## Extinction and insertion loss of a graphene-on-silicon modulator

A silicon waveguide carries a gated graphene sheet along a length $L$. The gate sets the chemical potential $\mu$ of the sheet and thereby its absorption. The on state transmits more light than the off state. How do the extinction ratio, the insertion loss and the best length respond when one of the following is changed and the rest is kept?

1. The length is doubled repeatedly.
2. The overlap of the guided mode with the sheet is doubled.
3. The temperature is raised.
4. The gate drive of the on state is weakened.
5. The waveguide acquires a loss that the gate does not control.

### The governing result

The sheet is represented by a thin equivalent layer with power absorption coefficient $\alpha_0>0$ in the on state and $\alpha_0+\Delta\alpha$ in the off state, where $\Delta\alpha>0$. The overlap factor $\Gamma$ is the absorption coefficient of the guided mode divided by that of the layer, and it is taken to be the same in both states. Absorption is linear and uniform along $L$. Reflection and coupling losses are left out. Then

$$T_{\rm on}=e^{-\Gamma\alpha_0L},\qquad T_{\rm off}=e^{-\Gamma(\alpha_0+\Delta\alpha)L}.$$

Both figures are counted as positive decibels. The extinction ratio is $\mathrm{ER}=10\log_{10}(T_{\rm on}/T_{\rm off})$ and the insertion loss is $\mathrm{IL}=-10\log_{10}T_{\rm on}$, so

$$\mathrm{ER}=\frac{10}{\ln 10}\,\Gamma\,\Delta\alpha\,L,\qquad \mathrm{IL}=\frac{10}{\ln 10}\,\Gamma\alpha_0L,\qquad \frac{\mathrm{ER}}{\mathrm{IL}}=\frac{\Delta\alpha}{\alpha_0}\equiv r .$$

The prefactor $10/\ln 10$ is 4.343. Length and overlap cancel from the ratio $r$.

The swing $S=T_{\rm on}-T_{\rm off}$ has the derivative

$$\frac{dS}{dL}=\Gamma\alpha_0e^{-\Gamma\alpha_0L}\left[(1+r)e^{-\Gamma\Delta\alpha L}-1\right].$$

The bracket falls steadily with $L$ and changes sign once, from plus to minus. The swing therefore has a single maximum, at

$$L^*=\frac{\ln(1+r)}{\Gamma\,\Delta\alpha},\qquad S^*=r\,(1+r)^{-1-1/r}.$$

Two consequences help in predicting signs. First,

$$\frac{d\ln S^*}{dr}=\frac{\ln(1+r)}{r^2}>0,$$

so a larger ratio gives a larger best swing. Second,

$$\Gamma L^*=\frac{1}{\Delta\alpha}\int_{\alpha_0}^{\alpha_0+\Delta\alpha}\frac{d\alpha}{\alpha},$$

which is the mean of $1/\alpha$ between the two states. Since $1/\alpha$ decreases, raising either end of the interval shortens $L^*$.

### A model of the sheet

The photon energy is $E=$ 0.8 eV. The compiled band gap of silicon is 1.12 eV (Wing 2021, 300 K). One such photon cannot supply the gap energy by itself, and the core is taken as lossless until change 5.

The sheet is modelled with bands that are symmetric about zero energy and with vertical transitions, so that a photon links a level at $-E/2$ to one at $+E/2$. Broadening and intraband absorption are left out. With Fermi occupations $f$, absorption minus stimulated emission is proportional to $f(-E/2)-f(E/2)$. Hence $\alpha=\alpha_mP(\mu)$, with

$$P(\mu)=\frac{\sinh(E/2k_BT)}{\cosh(E/2k_BT)+\cosh(\mu/k_BT)},$$

where $\alpha_m$ is taken to be independent of $\mu$ and $T$. The off state has $\mu=0$, for which $P(0)=\tanh(E/4k_BT)$. The on state has $\mu=\mu_1>E/2$, which fills most of the upper level and blocks absorption. Dividing the two values of $P$ and subtracting 1 gives

$$r=\frac{\sinh^2(\mu_1/2k_BT)}{\cosh^2(E/4k_BT)}
=e^{(\mu_1-E/2)/k_BT}\left[\frac{1-e^{-\mu_1/k_BT}}{1+e^{-E/2k_BT}}\right]^2 .$$

The reference device has $L=$ 80 µm and $T=$ 300 K. Its assumed parameters are $\mu_1=$ 0.5 eV, $\alpha_m=$ 2 × 10⁵ cm$^{-1}$ and $\Gamma=$ 0.001. These give $r=$ 47.9, $\mathrm{ER}=$ 6.81 dB, $\mathrm{IL}=$ 0.142 dB and $L^*=$ 199 µm. All device results below belong to this model.

In the hottest case below, the squared bracket differs from 1 by 3.6 × 10⁻⁶. The estimates therefore use $r\approx e^{(\mu_1-E/2)/k_BT}$, while the calculated values use the full expression.

### Change 1: a longer device

**Reasoning.** Both decibel figures are proportional to $L$, so each doubling doubles both and leaves their ratio alone. The swing behaves differently. It rises with length below $L^*$ and falls above it. The first doubling ends below $L^*$, so it must raise the swing. The third starts above $L^*$, so it must lower the swing. The second crosses the maximum, and its sign has to be calculated.

**Calculation.**

| Length (µm) | ER (dB) | IL (dB) | ER/IL | Swing $S$ |
|---|---|---|---|---|
| 80 | 6.81 | 0.142 | 47.9 | 0.766 |
| 160 | 13.6 | 0.284 | 47.9 | 0.896 |
| 320 | 27.2 | 0.569 | 47.9 | 0.876 |
| 640 | 54.5 | 1.14 | 47.9 | 0.770 |

The second doubling lowers the swing. Extinction in decibels keeps growing there, but the light lost from the on state exceeds the light still removed from the off state.

### Change 2: a stronger overlap

**Reasoning.** Let a new cross-section double $\Gamma$ while the layer coefficients stay fixed. The transmissions contain $\Gamma$ and $L$ only as the product $\Gamma L$. At fixed length the device must then act like the reference device at twice its length: ER and IL double, and $r$ is unchanged. The best length halves, and the best swing, which depends on $r$ alone, stays the same.

**Calculation.** At 80 µm, ER becomes 13.6 dB and IL becomes 0.284 dB. The best length falls from 199 µm to 99.3 µm, with $S^*=$ 0.903 in both cases. A stronger overlap shortens the device without improving the exchange between extinction and loss.

### Change 3: a warmer device

**Reasoning.** The temperature rises from 300 K to 350 K, and the gate is readjusted so that $\mu_1$ stays fixed. In the on state the upper level lies $\mu_1-E/2$ below the chemical potential, and heating partly empties it. The lower level, deeper by $E$, loses fewer electrons. Absorption in the on state therefore increases and IL rises. In the off state $P(0)=\tanh(E/4k_BT)$ decreases, so $\Delta\alpha$ and ER fall.

The size follows from the exponent of $r$, which is inversely proportional to $T$. If $r$ and $r'$ are the values at $T$ and $T'$, then $r'\approx r^{T/T'}$, which predicts a fall from 47.9 to 27.5. The best swing must fall with $r$. For $L^*$ the two ends of the interval pull in opposite directions, so its sign is left to the calculation.

**Calculation.** The full expression gives $r'=$ 27.5. The insertion loss rises from 0.142 dB to 0.243 dB, a factor of 1.71, while ER falls from 6.81 dB to 6.71 dB. The best length shortens to 174 µm. The increase of on-state absorption outweighs the decrease of off-state absorption in its effect on $L^*$.

### Change 4: a weaker gate drive

**Reasoning.** At 300 K the on-state chemical potential is lowered to an assumed 0.45 eV. The off state is untouched. Its total loss in decibels is $\mathrm{ER}+\mathrm{IL}$, so ER must lose exactly as many decibels as IL gains.

The excess $\mu_1-E/2$ is halved, which halves the exponent of $r$. The ratio should therefore drop to about its square root, 6.92. Because $\alpha_0=\alpha_mP(0)/(1+r)$, IL should grow by the factor $(1+r)/(1+\sqrt r)$, or 6.17. Raising the lower end of the absorption interval with the upper end fixed must shorten $L^*$.

**Calculation.** The ratio becomes 6.92. IL rises to 0.878 dB and ER falls to 6.07 dB, a transfer of 0.735 dB from one to the other. The same number of decibels is a large fractional change of the small quantity IL and a smaller one of ER. The best length becomes 118 µm.

### Change 5: a loss outside the gate's control

**Reasoning.** Let the guided mode acquire an additional power absorption coefficient $b$, equal in both states. It multiplies both transmissions by $e^{-bL}$. This factor cancels from ER and adds to IL. Since $b$ already refers to the mode, it carries no factor $\Gamma$. The ratio and the best length become

$$r_b=\frac{\Gamma\Delta\alpha}{\Gamma\alpha_0+b},\qquad L_b^*=\frac{\ln(1+r_b)}{\Gamma\Delta\alpha}.$$

Thus ER is unchanged, IL rises, and both the ratio and the best length fall. The overlap no longer cancels from the ratio: for $b>0$ a larger $\Gamma$ increases $r_b$.

**Calculation.** For an assumed $b=$ 2 cm$^{-1}$, IL rises from 0.142 dB to 0.212 dB at an unchanged ER of 6.81 dB. The ratio falls to 32.1 and the best length to 179 µm.

### Comparison

The columns ER and IL refer to a length of 80 µm. The last two columns refer to the best length of each case.

| Case | ER (dB) | IL (dB) | ER/IL | $L^*$ (µm) | $S^*$ |
|---|---|---|---|---|---|
| Reference | 6.81 | 0.142 | 47.9 | 199 | 0.903 |
| Doubled overlap | 13.6 | 0.284 | 47.9 | 99.3 | 0.903 |
| Warmer device | 6.71 | 0.243 | 27.5 | 174 | 0.854 |
| Weaker drive | 6.07 | 0.878 | 6.92 | 118 | 0.648 |
| Added loss | 6.81 | 0.212 | 32.1 | 179 | 0.870 |

Length and overlap move a lossless-core device along a line of fixed ER/IL. Temperature, gate drive and added loss change the slope of that line, and with it the largest swing that any length can give.

The length $L$ is varied in the plot of the swing $S$ for the five cases, with $E=$ 0.8 eV and $\alpha_m=$ 2 × 10⁵ cm$^{-1}$ held fixed. The reference has $\Gamma=$ 0.001, $T=$ 300 K, $\mu_1=$ 0.5 eV and $b=0$, and each other curve changes one of these, to $\Gamma=$ 0.002, $T=$ 350 K, $\mu_1=$ 0.45 eV or $b=$ 2 cm$^{-1}$. Doubling the overlap moves the maximum to half the length at the same height, whereas the other three changes lower the maximum as well as shifting it to shorter lengths.

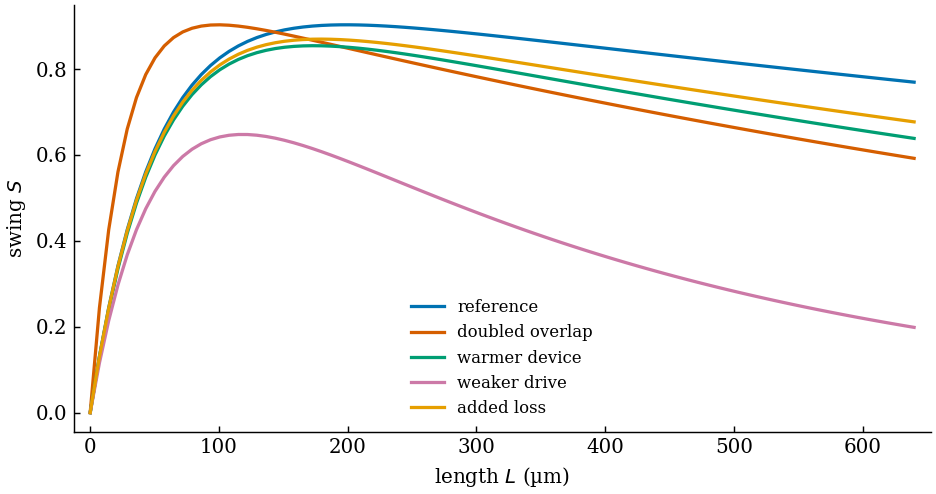

